# Usable width of an astigmatism-corrected ring field

The usable ring has full radial width $w\simeq W_t/(a h_0)$ when the tolerance $W_t$ is small compared with $a h_0^2$. This page derives that law, its corrections and the point where the ring turns into a disc.

## Model and conventions

Let $h$ be the image-side distance from the axis of a rotationally symmetric camera. The astigmatic wavefront error is $W(h)\rho^2\cos^2\varphi$, with $\rho=1$ at the pupil edge and

$$W(h)=Ah^2+Bh^4,\qquad AB<0 .$$

Write $a=|A|$ and $b=|B|$. A field point is usable if $|W|\le W_t$. Reversing both signs leaves $|W|$ unchanged, so take $A=a$, $B=-b$. Other aberrations and higher powers of $h$ are omitted.

The coefficient vanishes at $h_0=\sqrt{a/b}$, where its slope is $2ah_0-4bh_0^3=-2ah_0$. To first order each edge lies $W_t/(2ah_0)$ from $h_0$, and the two sides together give $w\simeq W_t/(ah_0)$.

## Dimensional analysis

Wavefront error and field height can be measured in independent units. Three parameters ($a$, $b$, $W_t$) and two units leave one dimensionless group:

$$\tau=\frac{W_t}{ah_0^2}=\frac{W_t\,b}{a^2}.$$

With $u=h^2/h_0^2$ the condition becomes $|u(1-u)|\le\tau$. The outer edge solves $u(1-u)=-\tau$, so it lies at $h_0\,g(\tau)$ with

$$g(\tau)=\sqrt{\frac{1+\sqrt{1+4\tau}}{2}} .$$

For $\tau<1/4$ the inner edge of the ring solves $u(1-u)=+\tau$ and lies at $h_0\,g(-\tau)$. Hence $w=h_0[g(\tau)-g(-\tau)]$.

## Small $\tau$: a narrow ring

Expanding the inner root gives $g^2=1+\tau-\tau^2+2\tau^3+\dots$, and its square root is

$$g=1+\tfrac12\tau-\tfrac58\tau^2+\tfrac{21}{16}\tau^3+\dots$$

Even powers cancel in the width and odd powers cancel in the midpoint:

$$w=\frac{W_t}{ah_0}\left(1+\tfrac{21}{8}\tau^2+\dots\right),\qquad h_{\rm mid}=h_0\left(1-\tfrac58\tau^2+\dots\right).$$

A separate usable disc surrounds the axis. Its radius follows from the smaller root of $u(1-u)=\tau$ and is $\sqrt{W_t/a}\,(1+\tau/2+\dots)$.

## Large $\tau$: a full disc

Between the axis and $h_0$, $|W|$ peaks at $h_0/\sqrt2$ with the value $a^2/(4b)$. For $\tau\ge1/4$ this peak is within tolerance, and the usable field is a disc of radius $R=h_0\,g(\tau)$. With $s=1/\sqrt\tau$,

$$R=\left(\frac{W_t}{b}\right)^{1/4}\sqrt{\frac s2+\sqrt{1+\frac{s^2}{4}}}
=\left(\frac{W_t}{b}\right)^{1/4}\left(1+\frac{1}{4\sqrt\tau}+\dots\right).$$

The leading term is independent of $a$: the quartic term alone sets the edge.

## Crossovers

The change of shape occurs at $\tau=1/4$. As $\tau$ approaches it from below, $w$ tends to 0.392 $h_0$, while the linear law gives $h_0/4$. At the crossover the ring joins the central disc, and the field then reaches from the axis to 1.10 $h_0$.

The linear law loses accuracy earlier. The full width exceeds it by a fraction 0.1 at $\tau=$ 0.171.

The inner edge of the ring bends away from the linear law and meets the edge of the growing central disc at $\tau=1/4$, while the outer edge stays closer to its straight line. The plot gives the edges of the usable field in units of $h_0$ against $\tau$, so the curves hold for any $a$ and $b$ of the model. The straight lines are the first-order edges, at a distance $W_t/(2ah_0)$ on either side of $h_0$.

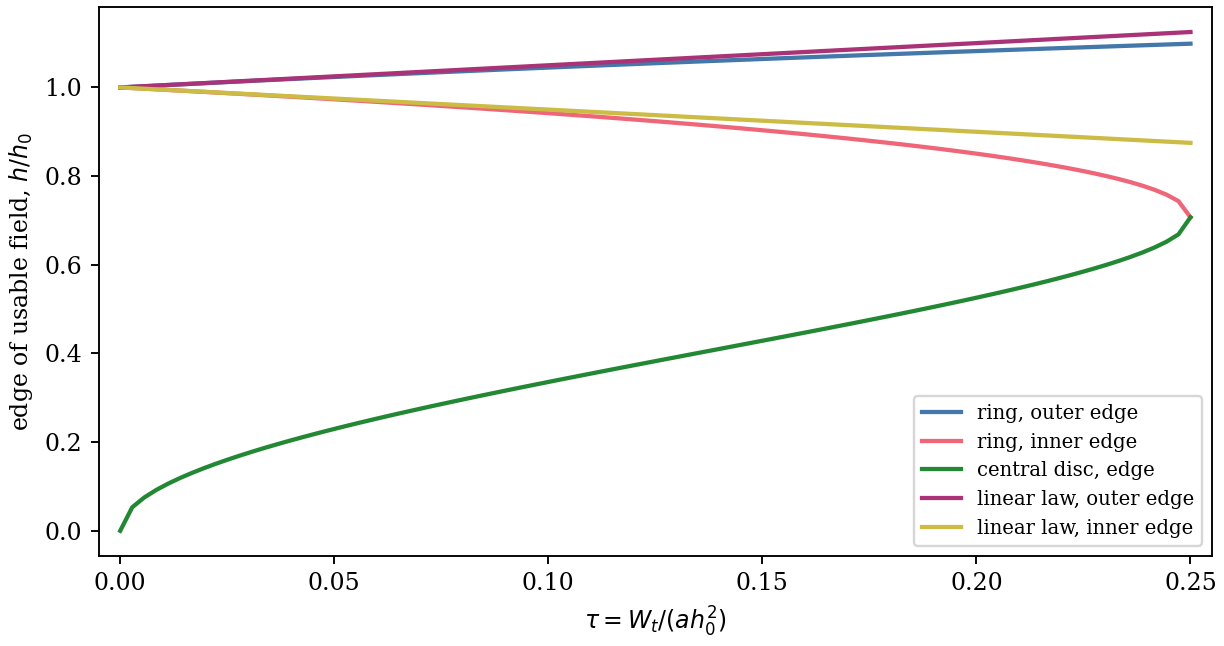

## Numbers for a four-mirror camera

Take numerical aperture $N=$ 0.1. The model assumes $a=$ 0.004 nm/mm², $b=$ 1.6 × 10⁻⁶ nm/mm⁴ and $W_t=$ 0.3 nm. All lengths below belong to this model.

| Quantity | Value |
|---|---|
| Ring radius $h_0$ | 50 mm |
| $\tau$ | 0.0300 |
| Width, linear law | 1.500 mm |
| Width, full expression | 1.504 mm |
| Inward shift of midpoint, leading term | 0.0281 mm |
| Radius of separate central disc | 8.80 mm |

To include the aperture, keep the mirrors fixed and close the stop concentrically, with pupil radius proportional to $N$. The error is quadratic in pupil radius, so $a$ and $b$ both scale as $N^2$. Then $h_0$ stays fixed and $\tau\propto N^{-2}$.

The next table varies one parameter at a time. The corrections are the relative terms $21\tau^2/8$ and $1/(4\sqrt\tau)$.

| Varied | Ring side | $w$ | Ring correction | $R$ | Disc correction | Crossover |
|---|---|---|---|---|---|---|
| $W_t$ | small | $W_t$ | $W_t^2$ | $W_t^{1/4}$ | $W_t^{-1/2}$ | 2.50 nm |
| $a$ | large | $a^{-3/2}$ | $a^{-4}$ | $a^0$ | $a$ | 0.00139 nm/mm² |
| $b$ | small | $b^{1/2}$ | $b^2$ | $b^{-1/4}$ | $b^{-1/2}$ | 1.33 × 10⁻⁵ nm/mm⁴ |
| $N$ | large | $N^{-2}$ | $N^{-4}$ | $N^{-1/2}$ | $N$ | 0.0346 |

The crossover values follow from $W_t=a^2/(4b)$, solved for each parameter in turn; for the aperture, $N_c=2N\sqrt\tau$. In the ring regime, halving the tolerance halves the width to leading order, whereas halving the aperture at fixed tolerance quadruples it, provided $\tau$ remains small.